Initial-state dependence of the exchange-correlation potential in closed form

Premises and conventions

Electrons move along one coordinate x, either on the whole line or between two hard walls. Units with ħ = m = 1 are used until the numerical illustration, and a prime denotes ∂/∂x. Potentials are real, local, independent of spin and smooth, up to the walls if there are walls. Wave functions are smooth, and they vanish at the walls or decay with their derivatives at infinity, so that the current vanishes at both ends. Two potentials that differ by a function c(t) of time alone give wave functions that differ by an overall phase, and they count as the same potential. "Free" electrons are electrons without mutual interaction.

A physical system is specified by an interaction w, an external potential v_ext and an initial state Ψ₀, which together give a density n(x,t). A Kohn–Sham (KS) system for it consists of free electrons that start in a state Φ₀ and move in a potential v_s chosen to reproduce n(x,t). The state Φ₀ may be a determinant or a sum of determinants, and it must give the same n and ∂n/∂t at t = 0 as Ψ₀. The exchange-correlation potential v_xc is defined by

v_s = v_ext + v_H + v_xc,  v_H(x,t) = ∫ w(x − x₁) n(x₁,t) dx₁.  (1)

Initial-state dependence means that two admissible initial states need different potentials to produce the same n(x,t). Where the Runge–Gross theorem is used, the potentials are taken to be analytic in time at t = 0.

Statement

(a) One electron has no initial-state dependence. Let its state be a spatial orbital times a fixed spinor, with a density that is positive at every interior point at all times considered. Then the density, as a function of x and t, fixes the initial orbital up to a constant phase and the potential up to c(t).

(b) Two electrons do have initial-state dependence. Let φ_a and φ_b be real orthonormal eigenfunctions of a static potential v, with energies ε_a < ε_b and with no common zero in the interior. Put

n = φ_a² + φ_b²,  χ = √(n/2),  ω = ε_b − ε_a,  W = φ_a φ_b′ − φ_b φ_a′.

Consider the two spin singlets with the spatial parts

Φ_A = [φ_a(x₁)φ_b(x₂) + φ_b(x₁)φ_a(x₂)]/√2,
Φ_B = χ(x₁)χ(x₂).  (2)

Both have the density n. The state Φ_A keeps this density for all times in the potential v. The state Φ_B keeps it in the potential v + Δv, where

Δv = ω φ_a²/n + W²/(2n²).  (3)

The function Δv is not constant. Its additive constant is chosen so that χ has the orbital energy ε_b.

(c) For the two lowest levels of the oscillator v = x²/2,

v + Δv = x²/2 + 1/(1 + 2x²) + 1/(1 + 2x²)².  (4)

For the configuration (1,2) of the infinite square well 0 < x < L, with ground-state energy E₁ = π²/(2L²),

Δv = E₁ (2/u + 5/u²),  u = 1 + 4cos²(πx/L).  (5)

(d) For any physical system with the stationary density n, the exchange-correlation potentials that belong to the two KS initial states obey

v_xc[Φ_B] − v_xc[Φ_A] = Δv + c(t).  (6)

No functional of the density alone can therefore give both.

Proof of (a): inversion for one orbital

Let ψ obey i ∂ψ/∂t = −ψ″/2 + v_s ψ, and let ρ = |ψ|². Since ρ is positive in the interior, we can write ψ = √ρ exp(iS) with a smooth real phase S. Insert this form and divide by exp(iS). The imaginary part, multiplied by 2√ρ, is the continuity equation

∂ρ/∂t + (ρS′)′ = 0.  (7)

The real part, divided by √ρ, gives

v_s = (√ρ)″/(2√ρ) − S′²/2 − ∂S/∂t.  (8)

The current ρS′ vanishes at the left end x_L, which is a wall or −∞. Integration of (7) from that end yields

S′(x,t) = −[1/ρ(x,t)] ∫ ∂ρ(x₁,t)/∂t dx₁,  (9)

with the integral running from x_L to x.

The density thus determines S′. Because the interior is connected and contains no zero of ρ, it determines S up to an additive function of time. At t = 0 this function is a constant phase of the initial orbital. In (8) it contributes a term that depends on time alone. Two one-electron evolutions with the same ρ(x,t) therefore start from the same state and take place in the same potential, which proves (a).

A special case is needed below. If ρ does not depend on time, (9) gives S′ = 0, and (8) reduces to

v_s = (√ρ)″/(2√ρ) + c(t).  (10)

Proof of (b): two states with one density

Step 1. The densities agree. The density of a normalised two-electron state with spatial part Φ is 2∫|Φ(x,x₂)|² dx₂. For Φ_A the cross term contains ∫φ_a φ_b dx₂ = 0, and the two remaining terms give φ_a² + φ_b² = n. Since n integrates to 2, the orbital χ is normalised, and Φ_B has the density 2χ² = n. Both spatial parts are real, so both currents vanish, and by continuity ∂n/∂t = 0 at t = 0. The two states are thus admissible KS initial states for the same density, and they have the same total spin.

Step 2. The potential for Φ_A. Each of the two products in Φ_A is an eigenfunction of the free two-electron Hamiltonian with potential v, with the eigenvalue ε_a + ε_b. The state acquires an overall phase in time, and its density stays n. By the Runge–Gross theorem, v is the unique potential, up to c(t), that produces this density from this initial state.

Step 3. The potential for Φ_B. Free electrons in a common potential evolve independently. The product χ(x₁)χ(x₂) therefore evolves into ψ(x₁,t)ψ(x₂,t), where ψ solves the one-electron equation with ψ(x,0) = χ. The total density equals n when |ψ|² = n/2. This function is stationary, and it is positive in the interior because φ_a and φ_b have no common zero there. Equation (10) then applies and fixes the potential. With R = √n and the choice c = ε_b, it is

v_B = R″/(2R) + ε_b.  (11)

Conversely, (11) is the eigenvalue equation −χ″/2 + v_B χ = ε_b χ, because χ = R/√2. The state Φ_B is therefore stationary in v_B. Having no interior node, χ is the ground state of v_B by the Sturm oscillation theorem.

Step 4. Elimination of R″. Regard (φ_a, φ_b) as a vector in a plane, of length R > 0, and introduce its polar angle θ(x):

φ_a = R cos θ,  φ_b = R sin θ.

Differentiation gives

W = nθ′,  φ_a′² + φ_b′² = R′² + nθ′².  (12)

A second differentiation gives

φ_a″ = (R″ − Rθ′²) cos θ − (2R′θ′ + Rθ″) sin θ,
φ_b″ = (R″ − Rθ′²) sin θ + (2R′θ′ + Rθ″) cos θ.

The eigenvalue equations state that φ_a″ = 2(v − ε_a)R cos θ and φ_b″ = 2(v − ε_b)R sin θ. Forming the combinations φ_a″ cos θ + φ_b″ sin θ and φ_b″ cos θ − φ_a″ sin θ from both sets of expressions, we obtain

R″ − Rθ′² = 2R (v − ε_a cos²θ − ε_b sin²θ),  (13)

2R′θ′ + Rθ″ = −2ωR sin θ cos θ.  (14)

In (13) use ε_a cos²θ + ε_b sin²θ = ε_b − ω cos²θ and divide by 2R. The result is R″/(2R) = v − ε_b + ω cos²θ + θ′²/2. Insertion into (11) gives

Δv = v_B − v = ω cos²θ + θ′²/2.  (15)

With cos²θ = φ_a²/n and θ′ = W/n, this is (3).

Step 5. The difference is not constant. The derivative of (15) is Δv′ = θ′θ″ − 2ωθ′ sin θ cos θ. Since 2R′/R = n′/n, equation (14) says that −2ω sin θ cos θ = θ″ + θ′n′/n. Hence Δv′ = 2θ′θ″ + θ′²n′/n, or

nΔv′ = (nθ′²)′.  (16)

The quantity nθ′² = W²/n tends to zero at both ends. At infinity this follows from (12), which bounds it by φ_a′² + φ_b′². At a wall each eigenfunction has a simple zero, because a solution that vanished together with its slope would vanish everywhere. At a distance d from the wall, n is then of order d². The Wronskian W vanishes at the wall and obeys W′ = −2ωφ_a φ_b, so it is of order d³, and W²/n is of order d⁴.

Suppose that Δv were constant. By (16), nθ′² would be constant, and its value at the ends would make it zero. Then θ would be constant and φ_b proportional to φ_a, which contradicts their orthonormality. This completes the proof of (b).

The quantity nθ′² also distinguishes the two states in energy. Their kinetic energies are T_A = ½∫(φ_a′² + φ_b′²) dx and T_B = ∫χ′² dx = ½∫R′² dx. By (12),

T_A − T_B = ½∫ nθ′² dx > 0.  (17)

Equation (16) thus expresses the extra force on Φ_B through the gradient of the kinetic energy density that Φ_A has and Φ_B lacks.

Proof of (c): the closed forms

For v = x²/2 the two lowest eigenfunctions are

φ_a = π^(−1/4) exp(−x²/2),  φ_b = √2 x φ_a,

with ε_a = 1/2 and ε_b = 3/2, so that ω = 1. The first has no zero. The density is

n = (1 + 2x²) exp(−x²)/√π.

From tan θ = φ_b/φ_a = √2 x follow cos²θ = 1/(1 + 2x²) and θ′ = √2/(1 + 2x²). The two terms of (15) are then 1/(1 + 2x²) and 1/(1 + 2x²)², which proves (4). The doubly occupied orbital has the energy 3/2. The added potential equals 2 at x = 0 and falls to zero as |x| grows.

For the square well, v = 0 between the walls. With y = πx/L, the levels 1 and 2 are

φ_a = √(2/L) sin y,  φ_b = √(2/L) sin 2y,

with ε_a = E₁ and ε_b = 4E₁, so that ω = 3E₁. The first has no interior zero. Since sin 2y = 2 sin y cos y, we have tan θ = 2 cos y and 1 + tan²θ = u. It follows that

n = (2/L) u sin²y,  χ = √(u/L) sin y,

cos²θ = 1/u,  θ′ = −(2π/L) sin y/u.

Using 4 sin²y = 5 − u and π²/(2L²) = E₁, we find θ′²/2 = E₁(5 − u)/u². Equation (15) becomes

Δv = E₁ [3/u + (5 − u)/u²] = E₁ (2/u + 5/u²),

which is (5). The doubly occupied orbital has the energy 4E₁.

This Δv decreases as u increases, and u runs from 1 at the centre to 5 at the walls. The added potential is therefore a central barrier, with the value 7E₁ at x = L/2 and 3E₁/5 at the walls. Its height is

7E₁ − 3E₁/5 = 32E₁/5.  (18)

The kinetic energies also have closed forms. Let ⟨…⟩ denote the average over 0 < y < π. Equation (17) gives

T_A − T_B = E₁⟨(5 − u)²/(2u)⟩ = (E₁/2)(25⟨1/u⟩ − 10 + ⟨u⟩).

Because u = 3 + 2 cos 2y, we have ⟨u⟩ = 3. The standard integral ⟨1/(p + q cos 2y)⟩ = 1/√(p² − q²), valid for p > |q|, gives ⟨1/u⟩ = 1/√5. The difference is thus (5√5 − 7)E₁/2, and

T_A = 5E₁,  T_B = (17 − 5√5)E₁/2.  (19)

Proof of (d): the exchange-correlation potential

Fix a physical system with the density n, and write (1) once for each KS initial state. The external potential belongs to the physical system and is the same in both equations. The Hartree potential is determined by n and w and is also the same. Subtraction leaves the difference of the two KS potentials, which is Δv + c(t) by (b). This proves (6).

At least one such physical system exists, namely w = 0, v_ext = v and Ψ₀ = Φ_A. Here v_H = 0, and up to c(t)

v_xc[Φ_A] = 0,  v_xc[Φ_B] = Δv.  (20)

In this system, which starts in Φ_A, the KS initial state Φ_B thus gives a nonzero v_xc even without interaction.

Now consider an approximation to v_xc that takes the density as its argument and makes no reference to Φ₀. This class contains the adiabatic approximations, which use the instantaneous density, as well as functionals with memory of the density since t = 0. The density history is the same for Φ_A and Φ_B, so the approximation returns the same function in both cases. Its errors e_A and e_B, each defined as the approximate minus the true potential, then satisfy e_A − e_B = Δv + c(t).

Define the spread D[f] of a function as its supremum minus its infimum over x. The spread ignores c(t) and obeys D[f − g] ≤ D[f] + D[g]. Consequently

max(D[e_A], D[e_B]) ≥ D[Δv]/2.  (21)

For at least one of the two initial states, the error has a spread of at least 1 in the oscillator and, by (18), of at least 16E₁/5 in the square well.

Consequence for the motion of the density

For w = 0 the ground-state exchange-correlation functional vanishes, since the physical and the KS ground-state problems coincide. The adiabatic approximation built from it gives v_s = v at all times. This is correct for Φ_A, but it propagates Φ_B without the term Δv.

To find the effect, change the potential acting on an orbital ψ by δv. At t = 0 this changes ∂ψ/∂t by −iδv ψ. The time derivative of the orbital current Im(ψ*ψ′) then changes by

Im[iδv ψ*ψ′ − iψ*(δv ψ)′] = −|ψ|² δv′.

In the potential v + Δv the total current j of Φ_B stays zero. Putting δv = −Δv and adding the two electrons, we obtain ∂j/∂t = nΔv′ at t = 0. The continuity equation then gives

∂²n/∂t² = −(nΔv′)′ at t = 0.  (22)

Near the centre of the square well put s = y − π/2. Then u = 1 + 4s² + O(s⁴), and (5) gives Δv = E₁[7 − 48s² + O(s⁴)]. At the centre, Δv′ = 0 and Δv″ = −96E₁π²/L² = −192E₁², so that ∂²n/∂t² = 192E₁²n there.

The odd periodic continuation of χ is analytic, so its expansion in the eigenfunctions of the well converges exponentially and the density is smooth in t. The density is also even in t, because χ is real. With ħ restored,

n(L/2,t)/n(L/2,0) = 1 + (t/t₀)² + O(t⁴),  t₀ = ħ/(√96 E₁).  (23)

In this approximation the central density starts to rise, whereas the density to be reproduced is stationary.

Numerical illustration

Model a segment of a one-dimensional semiconductor channel as an infinite square well that holds two free electrons in the configuration (1,2). The length L = 10 nm and the effective mass m = 0.2 mₑ, where mₑ is the electron mass, are assumed parameters, and the results are those of this model. The energy scale is E₁ = π²ħ²/(2mL²) = 18.8 meV, and the two occupied levels lie at E₁ and 4E₁ = 75.2 meV.

The table gives the common density and the potential Δv of (5), which by (20) is v_xc for the doubly occupied initial state. For Φ_A, v_xc is zero at every point. Both n and Δv are symmetric about x = L/2.

x/L | u | n (nm⁻¹) | Δv (meV)
0 | 5 | 0 | 11.3
1/6 | 4 | 0.200 | 15.3
1/4 | 3 | 0.300 | 23.0
1/3 | 2 | 0.300 | 42.3
1/2 | 1 | 0.200 | 132

Diagonalising the one-electron Hamiltonian with the potential (5) in the 12 lowest well eigenfunctions that are symmetric about the centre gives a lowest eigenvalue of 75.2 meV, in agreement with the orbital energy 4E₁ of χ. By (19), the two states of equal density have the kinetic energies T_A = 94.0 meV and T_B = 54.7 meV.

The barrier (18) that keeps the doubly occupied orbital stationary is 120 meV high. If it is omitted, the central density starts to rise according to (23), with t₀ = 3.57 fs. By (21), any approximation to v_xc that ignores the KS initial state has an error with a spread of at least 60.2 meV for one of the two states.

The peak of Δv, 132 meV at the centre of the well, lies well above the energy 4E₁ = 75.2 meV of the doubly occupied orbital. The figure shows Δv and its two terms in (3) across the well for L = 10 nm and m = 0.2 mₑ. The term W²/(2n²) supplies 4E₁ of the 7E₁ at the centre but vanishes at the walls, where only the term ωφ_a²/n remains, with the value 11.3 meV.

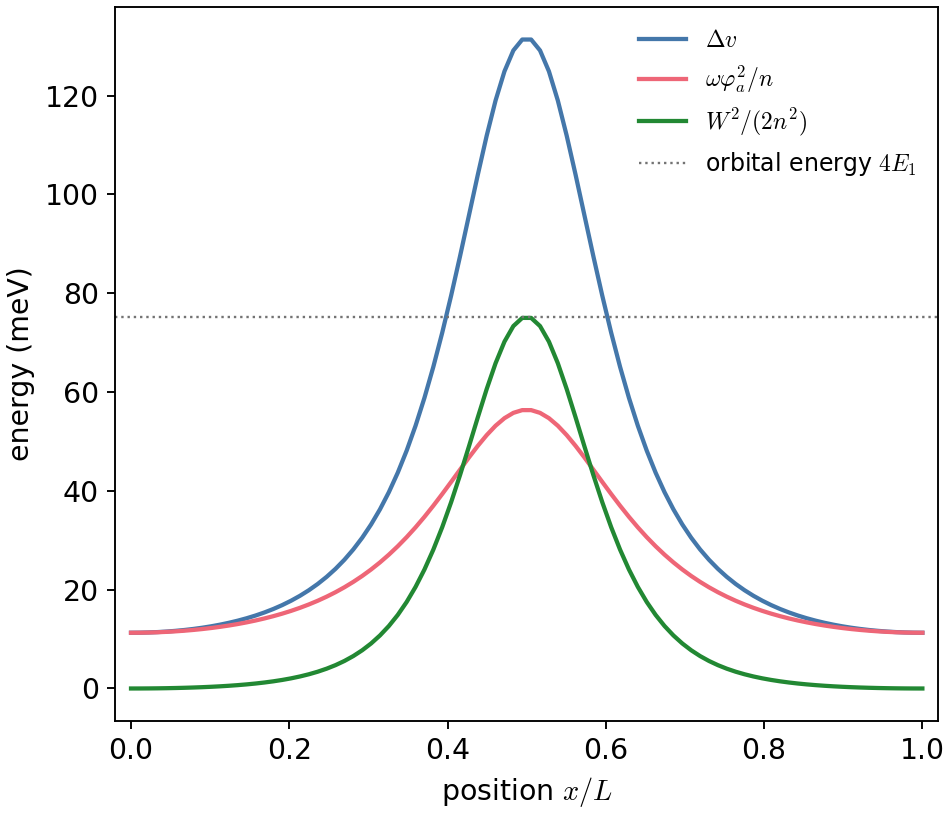

